## How does the impurity resistivity of copper grow from Zn to As?

I model dilute copper alloys at zero temperature as a free-electron gas with the free-electron mass, an assumed density $n$ = 8.5 × 10²² cm⁻³ and one conduction electron per lattice site. A solute ion on a copper site is assumed to act as a point charge $+Ze$ relative to the host, with $Z=1,2,3,4$ for Zn, Ga, Ge and As. Screening is of Thomas-Fermi type.

1. What resistivity does each solute add at an atomic concentration of 1%?
2. What concentration of each solute adds 2 Ω nm? (1 Ω nm = 10⁻⁹ Ω m.)

Please derive the formula in the Born approximation, with independent scatterers and to lowest order in the concentration.

---

## Answer

I use SI units, with $e>0$ and $a_0=4\pi\varepsilon_0\hbar^2/(m e^2)$.

**Screened potential.** Let $U(r)$ be the potential energy of an electron near the solute. A constant chemical potential requires, to first order in $U$, a density change $\delta n=-gU$. Here $g$ is the density of states at the Fermi energy, both spins included:

$$g=\frac{m k_F}{\pi^2\hbar^2},\qquad k_F=(3\pi^2 n)^{1/3}.$$

Poisson's equation then becomes

$$(\nabla^2-k_s^2)\,U=\frac{Ze^2}{\varepsilon_0}\,\delta(\mathbf r),\qquad k_s^2=\frac{e^2 g}{\varepsilon_0}=\frac{4k_F}{\pi a_0}.$$

The solution that vanishes at infinity, and its Fourier transform, are

$$U(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}e^{-k_s r},\qquad \tilde U(q)=-\frac{Ze^2}{\varepsilon_0\,(q^2+k_s^2)}.$$

**Born cross-section.** The scattering amplitude is $f=-m\tilde U/(2\pi\hbar^2)$, so

$$\frac{d\sigma}{d\Omega}=|f|^2=\frac{4Z^2}{a_0^2\,(q^2+k_s^2)^2},\qquad q^2=2k_F^2(1-\cos\theta).$$

**Transport cross-section.** Deflection by $\theta$, averaged over azimuth, leaves a fraction $\cos\theta$ of the momentum along the original direction. The loss of current is therefore weighted by $1-\cos\theta$. With $u=q^2$, we have $1-\cos\theta=u/(2k_F^2)$ and $\sin\theta\,d\theta=du/(2k_F^2)$, which gives

$$\sigma_{tr}=2\pi\int_0^\pi(1-\cos\theta)\frac{d\sigma}{d\Omega}\sin\theta\,d\theta=\frac{2\pi Z^2}{a_0^2k_F^4}\int_0^{4k_F^2}\frac{u\,du}{(u+k_s^2)^2}.$$

Evaluating the integral,

$$\sigma_{tr}=\frac{2\pi Z^2}{a_0^2k_F^4}\,L(y),\qquad L(y)=\ln(1+y)-\frac{y}{1+y},\qquad y=\frac{4k_F^2}{k_s^2}=\pi a_0k_F.$$

**Resistivity.** For an atomic fraction $c$, one conduction electron per site gives the solute density $n_i=cn$. Independent scatterers relax the current at the rate $1/\tau=n_i v_F\sigma_{tr}$, with $v_F=\hbar k_F/m$. The Drude relation then yields

$$\rho=\frac{m}{ne^2\tau}=\frac{c\,\hbar k_F\sigma_{tr}}{e^2}=c\,Z^2\,\frac{h}{e^2}\,\frac{L(y)}{a_0^2k_F^3}.$$

To lowest order in $c$, the factors $k_F$ and $L$ are those of the host. They are common to all four solutes, so at equal concentration $\rho\propto Z^2$. This is Linde's rule within the model.

**Numbers for the host.**

- Fermi wavenumber: $k_F$ = 13.6 nm⁻¹
- Screening wavenumber: $k_s$ = 18.1 nm⁻¹
- Dimensionless factors: $y$ = 2.26 and $L(y)$ = 0.489
- Resistance quantum: $h/e^2$ = 2.58 × 10⁴ Ω

For Zn, with $Z=1$, the transport cross-section is

$\sigma_{tr}=2\pi L/(a_0^2k_F^4)$ = 0.0320 nm².

In the resistivity formula, $1/(a_0^2k_F^3)$ has the unit nm, so multiplication by $h/e^2$ gives Ω nm. At 1% Zn,

$\rho$ = 17.9 Ω nm.

**The series.** The other cross-sections and resistivities follow on multiplication by $Z^2$. For a permitted addition $\Delta\rho$, solving the same formula for the concentration gives

$$c_{\Delta}=\frac{\Delta\rho}{Z^2}\,\frac{e^2}{h}\,\frac{a_0^2k_F^3}{L(y)}.$$

| Solute | $Z$ | $\sigma_{tr}$ (nm²) | $\rho$ at 1% (Ω nm) | $c_\Delta$ for 2 Ω nm (at.%) |
|---|---|---|---|---|
| Zn | 1 | 0.0320 | 17.9 | 0.112 |
| Ga | 2 | 0.128 | 71.6 | 0.0279 |
| Ge | 3 | 0.288 | 161 | 0.0124 |
| As | 4 | 0.513 | 286 | 0.00698 |

The fourth column answers part 1 and the last column answers part 2. Both are results of the model with the assumed density and charges. At a fixed resistivity budget the permitted concentration falls as $1/Z^2$: one Ge atom uses as much of it as nine Zn atoms.

How much of each solute can the copper take before the added resistivity reaches the permitted 2 Ω nm? The plot shows $\rho$ against $c$ on logarithmic axes for the four solutes, with the density held at $n$ = 8.5 × 10²² cm⁻³. The four lines are parallel, and they cross the permitted value at concentrations from 0.00698% for As to 0.112% for Zn.

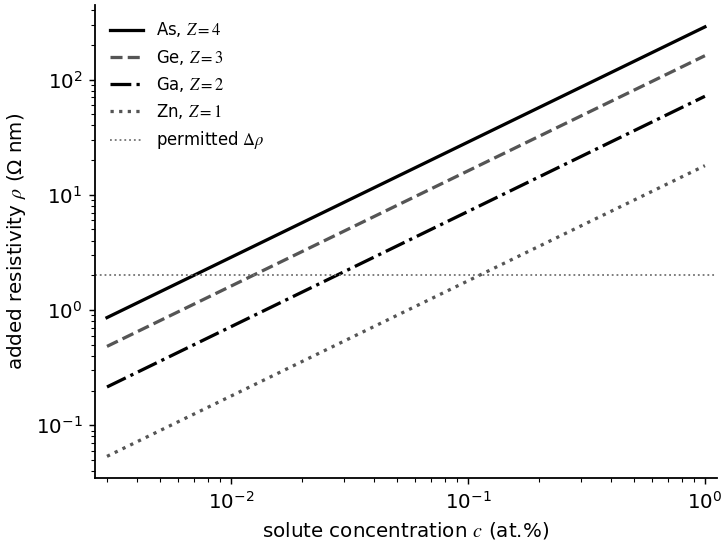

